\section*{Haring--Blum cell: limits and scaling of the throwing power}

\subsection*{Model and result}
Two cathodes of equal area sit at distances $L_1$ and $L_2=PL_1$ from an unpolarized anode, with $P>1$. Both are held at the same voltage $V>0$ below the anode. Each arm is insulated, has the cross-section of its cathode and carries a uniform current density $i_j$ through electrolyte of conductivity $\kappa$. The polarization is $r\,i_j$ in magnitude, with a constant area-specific resistance $r$. Then
\begin{equation}
V=i_j\left(\frac{L_j}{\kappa}+r\right),\qquad j=1,2.
\end{equation}
Dividing the two balances gives the near-to-far current ratio
\begin{equation}
M=\frac{i_1}{i_2}=\frac{P+Wa}{1+Wa},\qquad Wa=\frac{\kappa r}{L_1}.
\end{equation}
Field's index is the following fraction $\theta$, expressed in percent:
\begin{equation}
\theta=\frac{P-M}{P+M-2}.
\end{equation}
Its numerator is $(P-1)Wa/(1+Wa)$ and its denominator is $(P-1)(2+Wa)/(1+Wa)$. The common factors cancel:
\begin{equation}
\theta=\frac{Wa}{2+Wa}.
\end{equation}
At fixed $Wa$, the index is therefore the same for every $P>1$.

\subsection*{Dimensional analysis}
The voltage cancels in $M$. Of the remaining quantities, $\kappa$ and $r$ contain the ohm, which drops out in the product $\kappa r$, a length. Hence $M$ depends on $P$ and $Wa$ alone. Dimensional analysis allows $\theta$ to depend on both; the algebra removes $P$.

\subsection*{Regimes}
\textbf{Small $Wa$} (small $\kappa$ or $r$, or large $L_1$), at fixed $P$:
\begin{equation}
M=P-(P-1)Wa+O(Wa^2),\qquad \theta=\frac{Wa}{2}-\frac{Wa^2}{4}+O(Wa^3).
\end{equation}
\textbf{Large $Wa$} (large $\kappa$ or $r$, or small $L_1$), at fixed $P$:
\begin{equation}
M=1+\frac{P-1}{Wa}+O(Wa^{-2}),\qquad \theta=1-\frac{2}{Wa}+\frac{4}{Wa^2}+O(Wa^{-3}).
\end{equation}
The local scaling exponent joins the two regimes:
\begin{equation}
\frac{d\ln\theta}{d\ln Wa}=\frac{2}{2+Wa}.
\end{equation}
\textbf{Distance ratio}, at fixed $Wa$:
\begin{equation}
M=1+\frac{P-1}{1+Wa}=\frac{P}{1+Wa}\left(1+\frac{Wa}{P}\right).
\end{equation}
The first form gives the approach to $M=1$ as $P\to1$, the second the correction to $M\propto P$ at large $P$. At $P=1$ the definition of $\theta$ reads $0/0$, but its limit is $Wa/(2+Wa)$.

If $L_2$ is fixed instead, $Wa=P\kappa r/L_2$, and $\theta$ rises with $P$.

\subsection*{Crossovers}
The leading forms of $M-1$ meet at $Wa=1$, or $L_1=\kappa r$, where $M$ is midway between $P$ and 1. Those of $\theta$ meet at $Wa=2$, or $L_1=\kappa r/2$, where $\theta=1/2$. In $P$, the two terms of $M$ are equal at $P=Wa$, which lies in the range $P>1$ if $Wa>1$.

The full index $\theta$ is compared with its leading forms, $Wa/2$ and 1, in the figure, which shows them against $Wa$ on logarithmic axes and holds for every $P>1$. The full curve stays below both forms, following $Wa/2$ at small $Wa$ and levelling off towards 1 at large $Wa$. Where the two forms meet, at $Wa=2$, it is at half their common value.

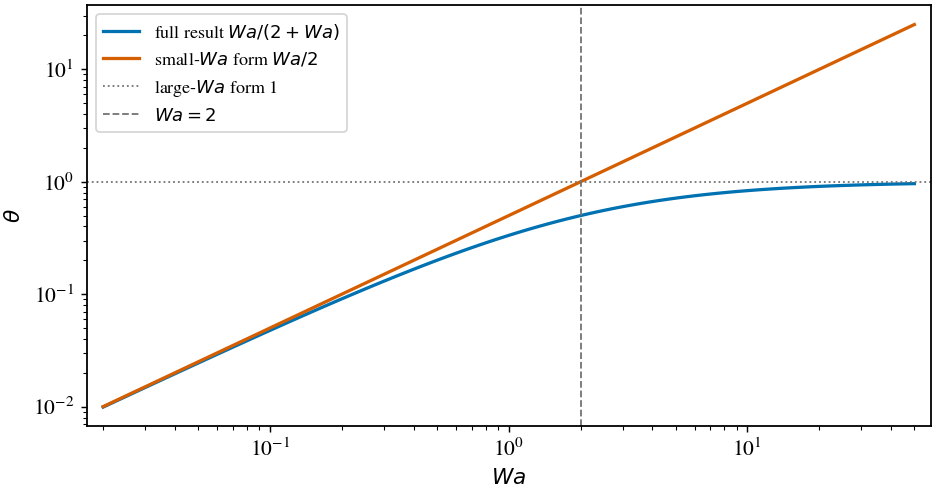

\subsection*{Numbers for a model low-acid copper bath}
Take $P=2$ and the assumed values $\kappa=0.05$ S/cm, $r=5$ $\Omega\,$cm$^2$ and $L_1=5$ cm. Then $Wa=0.0500$, on the small side of both crossovers. A second ratio at the same $L_1$ tests the cancellation:

\begin{tabular}{lll}
$P$ & $M$ & index (\%)\\
2 & 1.952 & 2.44\\
5 & 4.810 & 2.44
\end{tabular}

The leading form $Wa/2$ gives 2.50 \%, too high by the fraction $Wa/2$ of the full result. The local exponent is 0.976. The crossover distances are $\kappa r=0.250$ cm for $M$ and $\kappa r/2=0.125$ cm for the index.